\section*{Appendix: Trapping of minority holes in n-type silicon}

\subsection*{Model and result}

Consider a uniform model of n-type silicon that contains thermal donors of density $N_t$. The thermal donors are assumed to act as hole traps, each holding at most one additional hole. A trap exchanges holes with the valence band and does not exchange carriers with the conduction band. Recombination runs through a separate channel, which removes one free hole and one electron at the rate $\Delta p/\tau_r$ per volume, with a constant recombination lifetime $\tau_r$.

The symbol $\Delta p$ denotes the density of free excess holes, $p_t$ that of trapped holes and $\Delta n$ that of excess electrons. The equilibrium hole density is set to zero, so that all traps are empty in the dark. With the capture coefficient $c$, the trapping time and the half-filling density are defined as
\begin{equation}
\tau_t=\frac{1}{cN_t},\qquad p_{1/2}=\frac{1}{c\tau_g}=N_t\frac{\tau_t}{\tau_g},
\label{eq:defs}
\end{equation}
where $\tau_g$ is the mean time for which a trap holds a hole before releasing it. The time $\tau_t$ is the mean time to capture for a free hole when all traps are empty and recombination is left out.

The result has three parts. In the steady state the traps hold
\begin{equation}
p_t=\frac{N_t\,\Delta p}{\Delta p+N_t\tau_t/\tau_g}.
\label{eq:fill}
\end{equation}
The photoconductance, read as if no holes were trapped, gives the apparent density
\begin{equation}
\Delta p_{\rm app}=\Delta p+w\,p_t,\qquad w=\frac{\mu_n}{\mu_n+\mu_p},
\label{eq:app}
\end{equation}
with electron and hole mobilities $\mu_n$ and $\mu_p$ that do not change under light. The electron mobility stands in the numerator because each trapped hole leaves a mobile electron behind.

After the light is switched off, and for $p_t\ll N_t$, the densities decay with two time constants $\tau_+>\tau_-$, which obey
\begin{equation}
\tau_++\tau_-=T,\qquad \tau_+\tau_-=\tau_r\tau_g,\qquad
T=\tau_g\left(1+\frac{\tau_r}{\tau_t}\right)+\tau_r .
\label{eq:times}
\end{equation}
The tail has the time constant
\begin{equation}
\tau_+=\frac{1}{2}\left(T+\sqrt{T^2-4\tau_r\tau_g}\right).
\label{eq:tail}
\end{equation}
Thus $T$ is the sum of both time constants, and it becomes the time constant of the tail when $\tau_-\ll T$.

\subsection*{First derivation: rate equations}

Let light generate $G$ electron--hole pairs per volume and time. An empty trap captures a hole at the rate $c\,\Delta p$, and a filled trap releases its hole at the rate $1/\tau_g$. The balances of free and trapped holes are
\begin{equation}
\frac{d\Delta p}{dt}=G-\frac{\Delta p}{\tau_r}-c\,\Delta p\,(N_t-p_t)+\frac{p_t}{\tau_g},
\label{eq:free}
\end{equation}
\begin{equation}
\frac{dp_t}{dt}=c\,\Delta p\,(N_t-p_t)-\frac{p_t}{\tau_g}.
\label{eq:trapped}
\end{equation}

\paragraph{Filling.} In the steady state the left side of Eq.~\eqref{eq:trapped} vanishes. Collecting the terms in $p_t$ gives
\begin{equation}
p_t\left(c\,\Delta p+\frac{1}{\tau_g}\right)=cN_t\,\Delta p .
\end{equation}
Division by $c$ and use of Eq.~\eqref{eq:defs} give Eq.~\eqref{eq:fill}. For $\Delta p\ll p_{1/2}$ the filling is linear, $p_t=\Delta p\,\tau_g/\tau_t$. For $\Delta p\gg p_{1/2}$ it saturates at $N_t$. At $\Delta p=p_{1/2}$ half of the traps are filled.

With $dp_t/dt=0$, capture and release cancel in Eq.~\eqref{eq:free} as well, and
\begin{equation}
\Delta p=G\tau_r .
\label{eq:gen}
\end{equation}
The traps therefore leave the steady density of free holes unchanged.

\paragraph{Apparent density.} The sum of Eqs.~\eqref{eq:free} and~\eqref{eq:trapped} is
\begin{equation}
\frac{d}{dt}(\Delta p+p_t)=G-\frac{\Delta p}{\tau_r}.
\label{eq:sum}
\end{equation}
The right side is also the rate of change of $\Delta n$, since generation adds one electron, recombination removes one, and trapping leaves the electrons untouched. All three densities vanish in the dark before illumination, so
\begin{equation}
\Delta n=\Delta p+p_t
\label{eq:neutral}
\end{equation}
at all later times. Trapped holes do not carry current in the model. The excess conductivity, with elementary charge $q$, is
\begin{equation}
\Delta\sigma=q\left(\mu_n\Delta n+\mu_p\Delta p\right)
=q(\mu_n+\mu_p)\left(\Delta p+\frac{\mu_n}{\mu_n+\mu_p}\,p_t\right).
\end{equation}
A reading without trapping sets $\Delta\sigma=q(\mu_n+\mu_p)\Delta p_{\rm app}$, which yields Eq.~\eqref{eq:app}.

Division of the apparent density by $G$ gives the apparent steady-state lifetime. With Eqs.~\eqref{eq:fill} and~\eqref{eq:gen} it is
\begin{equation}
\tau_{\rm app}=\frac{\Delta p_{\rm app}}{G}
=\tau_r\left(1+\frac{wN_t}{\Delta p+p_{1/2}}\right).
\label{eq:tauapp}
\end{equation}
It rises as the light is reduced and tends to $\tau_r(1+w\tau_g/\tau_t)$ for $\Delta p\to0$.

\paragraph{Decay.} Set $G=0$ and take $p_t\ll N_t$. The capture term then becomes $\Delta p/\tau_t$, and the balances are linear:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\Delta p\\ p_t\end{pmatrix}
=\begin{pmatrix}-1/\tau_r-1/\tau_t & 1/\tau_g\\ 1/\tau_t & -1/\tau_g\end{pmatrix}
\begin{pmatrix}\Delta p\\ p_t\end{pmatrix}.
\label{eq:matrix}
\end{equation}
A solution proportional to $e^{st}$ requires
\begin{equation}
s^2+s\left(\frac{1}{\tau_r}+\frac{1}{\tau_t}+\frac{1}{\tau_g}\right)+\frac{1}{\tau_r\tau_g}=0 .
\end{equation}
Insert $s=-1/\lambda$ and multiply by $\lambda^2\tau_r\tau_g$. The result is
\begin{equation}
\lambda^2-T\lambda+\tau_r\tau_g=0,
\label{eq:poly}
\end{equation}
whose roots obey Eq.~\eqref{eq:times}. They are real and different, because $T>\tau_r+\tau_g\ge2\sqrt{\tau_r\tau_g}$. The larger root is Eq.~\eqref{eq:tail}.

At $\lambda=\tau_r$ the left side of Eq.~\eqref{eq:poly} equals $-\tau_r^2\tau_g/\tau_t$, and at $\lambda=\tau_g$ it equals $-\tau_g^2\tau_r/\tau_t$. Both values are negative, so $\tau_r$ and $\tau_g$ lie between the roots. Since $\tau_+=T-\tau_-$, it follows that
\begin{equation}
T-\min(\tau_r,\tau_g)<\tau_+<T .
\label{eq:bound}
\end{equation}

It remains to show that the slow exponential is present. Count time from switch-off and let the initial densities be $\Delta p_0$ and $p_{t0}$, with $\Delta n_0=\Delta p_0+p_{t0}$. Write
\begin{equation}
\Delta n(t)=A_+e^{-t/\tau_+}+A_-e^{-t/\tau_-}.
\label{eq:twoexp}
\end{equation}
The initial density and the initial slope $-\Delta p_0/\tau_r$, taken from Eq.~\eqref{eq:sum}, give two conditions,
\begin{equation}
A_++A_-=\Delta n_0,\qquad \frac{A_+}{\tau_+}+\frac{A_-}{\tau_-}=\frac{\Delta p_0}{\tau_r}.
\end{equation}
With $\tau_+\tau_-=\tau_r\tau_g$ their solution is
\begin{equation}
A_+=\frac{\tau_+\Delta n_0-\tau_g\Delta p_0}{\tau_+-\tau_-},\qquad
A_-=\frac{\tau_g\Delta p_0-\tau_-\Delta n_0}{\tau_+-\tau_-}.
\label{eq:amps}
\end{equation}
Because $\tau_+>\tau_g$ and $\Delta n_0\ge\Delta p_0$, the amplitude $A_+$ is positive for every initial state with excess carriers.

The free density follows from Eq.~\eqref{eq:sum} as $\Delta p=-\tau_r\,d\Delta n/dt$. Equations~\eqref{eq:app} and~\eqref{eq:neutral} give $\Delta p_{\rm app}=w\Delta n+(1-w)\Delta p$, hence
\begin{equation}
\Delta p_{\rm app}(t)=\sum_{j=\pm}A_j\left[w+(1-w)\frac{\tau_r}{\tau_j}\right]e^{-t/\tau_j}.
\end{equation}
The slow term has a positive weight, so the photoconductance decays at late times with $\tau_+$. This completes the first derivation.

\subsection*{Second derivation: waiting times of traps and holes}

This derivation follows one trap, and then one hole, through a sequence of random waiting times. It does not solve a differential equation.

\paragraph{Filling.} In the steady state one trap alternates between empty and filled. While it is empty, holes arrive at the constant rate $c\,\Delta p$, so that the mean empty time is $1/(c\,\Delta p)$. The mean filled time is $\tau_g$. By the renewal--reward theorem for independent cycles of finite mean length, the fraction of time spent filled is the mean filled time divided by the mean cycle time:
\begin{equation}
f=\frac{\tau_g}{\tau_g+1/(c\,\Delta p)}=\frac{\Delta p}{\Delta p+1/(c\tau_g)} .
\label{eq:renewal}
\end{equation}
With $p_t=N_tf$ and Eq.~\eqref{eq:defs} this is Eq.~\eqref{eq:fill}.

\paragraph{Apparent density.} Follow a hole from generation to recombination, and let one clock run while the hole is free. On this clock recombination has the constant rate $1/\tau_r$, so the total free time has the mean $\tau_r$, however often the hole is trapped. Captures occur on the same clock at the rate $(1-f)/\tau_t$, since a fraction $1-f$ of the traps is empty. The mean number of captures is therefore $\tau_r(1-f)/\tau_t$, and each capture adds a mean trapped time $\tau_g$.

Little's law states that, in a steady state, the mean number present equals the arrival rate times the mean time of stay. Applied per volume to free and trapped holes, it gives
\begin{equation}
\Delta p=G\tau_r,\qquad p_t=G\tau_r\,\frac{\tau_g(1-f)}{\tau_t}.
\label{eq:little}
\end{equation}
The second expression agrees with Eq.~\eqref{eq:renewal}: inserting $1-f=p_{1/2}/(\Delta p+p_{1/2})$ turns it into $N_t\Delta p/(\Delta p+p_{1/2})$.

Each generated hole comes with one additional electron, and each recombination event removes one electron. The number of excess electrons thus equals the number of holes that have not recombined. The conductivity is the generation rate times the mean contribution of one pair,
\begin{equation}
\Delta\sigma=qG\left\{\mu_p\tau_r+\mu_n\left[\tau_r+\tau_r\frac{\tau_g(1-f)}{\tau_t}\right]\right\}.
\end{equation}
Division by $q(\mu_n+\mu_p)$ and use of Eq.~\eqref{eq:little} give Eq.~\eqref{eq:app}.

\paragraph{Decay.} Take $f\to0$ after the light is switched off. A free hole leaves the free state at the rate $k=1/\tau_r+1/\tau_t$. It leaves by recombination with probability $a$ and by capture with probability $b$, where
\begin{equation}
a=\frac{\tau_t}{\tau_r+\tau_t},\qquad b=\frac{\tau_r}{\tau_r+\tau_t},\qquad \frac{1}{ka}=\tau_r .
\end{equation}

Let $\theta$ be the time from a moment at which the hole is trapped until it recombines. If the hole is recaptured $m$ times, which has the probability $ab^m$, then $\theta$ consists of $m+1$ trapped stays and $m+1$ free stays. All stays are independent and exponentially distributed, with means $\tau_g$ and $1/k$. The mean of $e^{-s\theta}$ for $s\ge0$ is a product over the stays, summed over $m$:
\begin{equation}
\left\langle e^{-s\theta}\right\rangle
=\sum_{m=0}^{\infty}\frac{a\,b^m}{\left[(1+s\tau_g)(1+s/k)\right]^{m+1}}
=\frac{a}{(1+s\tau_g)(1+s/k)-b}.
\label{eq:geom}
\end{equation}
The denominator is $a+s(\tau_g+1/k)+s^2\tau_g/k$. Division by $a$, with $1/a=1+\tau_r/\tau_t$, gives
\begin{equation}
\left\langle e^{-s\theta}\right\rangle=\frac{1}{1+sT+s^2\tau_r\tau_g}
=\frac{1}{(1+s\tau_+)(1+s\tau_-)} .
\label{eq:laplace}
\end{equation}
Comparison of the two denominators reproduces Eq.~\eqref{eq:times}. The time $\theta$ is distributed like the sum of two independent exponential times with means $\tau_+$ and $\tau_-$. Its mean is $T$, which gives this quantity a direct meaning: $T$ is the mean time that a trapped hole needs to recombine, with all recaptures included.

The corresponding probability density is $(e^{-t/\tau_+}-e^{-t/\tau_-})/(\tau_+-\tau_-)$. Its integral from $t$ to infinity is the probability that an initially trapped hole has not yet recombined,
\begin{equation}
Q_t(t)=\frac{\tau_+e^{-t/\tau_+}-\tau_-e^{-t/\tau_-}}{\tau_+-\tau_-}.
\label{eq:survt}
\end{equation}
A hole that starts free lacks the first trapped stay, so its transform is Eq.~\eqref{eq:laplace} times $1+s\tau_g$. Partial fractions give
\begin{equation}
Q_f(t)=\frac{(\tau_+-\tau_g)e^{-t/\tau_+}+(\tau_g-\tau_-)e^{-t/\tau_-}}{\tau_+-\tau_-}.
\label{eq:survf}
\end{equation}
The excess electron density is $\Delta n=p_{t0}Q_t+\Delta p_0Q_f$. The recombination rate $-d\Delta n/dt$ equals $\Delta p/\tau_r$, so the free density contains the same two exponentials. In Eqs.~\eqref{eq:survt} and~\eqref{eq:survf} the slow term has a positive weight, since $T>\tau_r+\tau_g$ places $\tau_g$ between $\tau_-$ and $\tau_+$. The tail of the photoconductance therefore has the time constant $\tau_+$ of Eq.~\eqref{eq:tail}.

\subsection*{Values for two model traps}

The first model trap has the assumed parameters $N_t={}$10¹³ cm$^{-3}$, $\tau_t={}$0.01 ms and $\tau_g={}$1 ms. The recombination lifetime is assumed to be 0.1 ms, and the mobilities are assumed to be $\mu_n={}$1200 and $\mu_p={}$400 cm$^2$\,V$^{-1}$\,s$^{-1}$. The half-filling density is then 1.00 × 10¹¹ cm$^{-3}$, and the weight of trapped holes is $w={}$0.750. Equations~\eqref{eq:fill} and~\eqref{eq:app} give the following steady-state values.

\begin{center}
\begin{tabular}{ccc}
\hline
$\Delta p/p_{1/2}$ & $p_t/N_t$ & $\Delta p_{\rm app}/\Delta p$\\
\hline
0.1 & 0.0909 & 69.2\\
1 & 0.500 & 38.5\\
10 & 0.909 & 7.82\\
100 & 0.990 & 1.74\\
\hline
\end{tabular}
\end{center}

For $\Delta p\to0$ the apparent steady-state lifetime is 7.60 ms. The decay at low filling has $T={}$11.1 ms, $\tau_+={}$11.09 ms and $\tau_-={}$0.00902 ms. Here $T$ exceeds the time constant of the tail by 0.081 per cent. The steady-state and transient readings differ, because by Eqs.~\eqref{eq:times} and~\eqref{eq:tauapp} $T$ exceeds the low-light value of $\tau_{\rm app}$ by $\tau_g+(1-w)\tau_r\tau_g/\tau_t$.

The second model trap has the assumed times $\tau_t={}$1 ms and $\tau_g={}$0.1 ms, with the same $\tau_r$. It gives $T={}$0.210 ms but $\tau_+={}$0.137 ms. For this trap $T$ exceeds the time constant of the tail by 53 per cent, and Eq.~\eqref{eq:tail} has to be used in place of $T$.

The sum $T$ is compared with the time constant of the tail $\tau_+$ for different holding times $\tau_g$, with $\tau_t={}$1 ms and $\tau_r={}$0.1 ms held fixed. $T$ lies above $\tau_+$ throughout. The relative gap is widest near $\tau_g=\tau_r$ and narrows towards shorter and longer holding times.

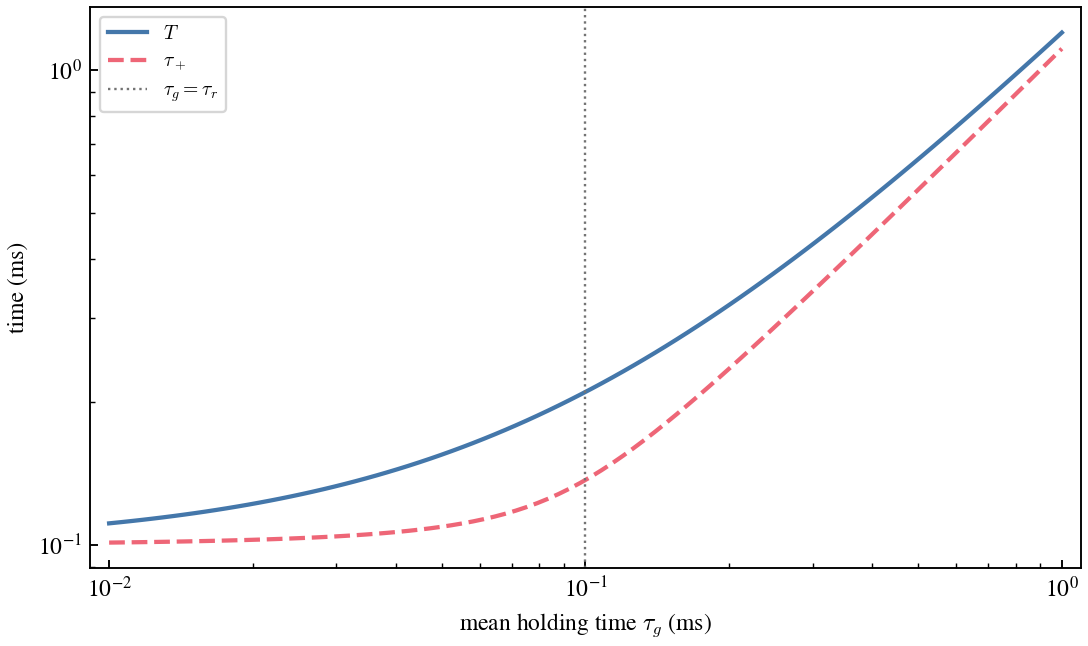

\subsection*{What each route assumes}

\paragraph{Both routes.} The sample is uniform, the equilibrium hole density is zero, and each trap holds at most one additional hole. The traps do not capture electrons. The capture probability of a trap depends on the present density of free holes, and the states of different traps are taken as uncorrelated. The decay law requires in addition that $p_t\ll N_t$ and that $\tau_r$ is constant. Neither route uses a thermal relation between $c$ and $\tau_g$, so the energy level of the trap does not enter.

\paragraph{Rate equations.} This route treats the densities as smooth functions of time and replaces the mean product of free holes and empty traps by the product of their means. Release has a constant rate $1/\tau_g$, independent of how long the hole has been trapped. The filling follows from Eq.~\eqref{eq:trapped} alone, and the apparent density follows from Eq.~\eqref{eq:neutral}. These two parts therefore hold for any recombination law that removes electrons and free holes in pairs. The constancy of $\tau_r$ enters through Eqs.~\eqref{eq:gen} and~\eqref{eq:tauapp} and through the decay.

\paragraph{Waiting times.} This route assumes that successive stays are independent, and that a hole meets empty traps with the mean fraction $1-f$. Its count of the apparent density uses a constant $\tau_r$, which the first route does not need at that point. In return, the filling requires a weaker premise about release: Eq.~\eqref{eq:renewal} contains the mean filled time and not the distribution of filled times.

The same holds for the mean time $T$, since the mean of a sum of stays depends on the mean stays. If, for example, every trapped stay lasted the fixed time $\tau_g$, the factor $1/(1+s\tau_g)$ in Eq.~\eqref{eq:geom} would become $e^{-s\tau_g}$, and
\begin{equation}
\left\langle e^{-s\theta}\right\rangle=\frac{a\,e^{-s\tau_g}}{1+s/k-b\,e^{-s\tau_g}} .
\label{eq:fixed}
\end{equation}
The negative derivative of this expression at $s=0$ is again $T$. The two-exponential decay and the value of $\tau_+$, in contrast, rest on exponentially distributed trapped stays, which is the constant release rate assumed in the first route.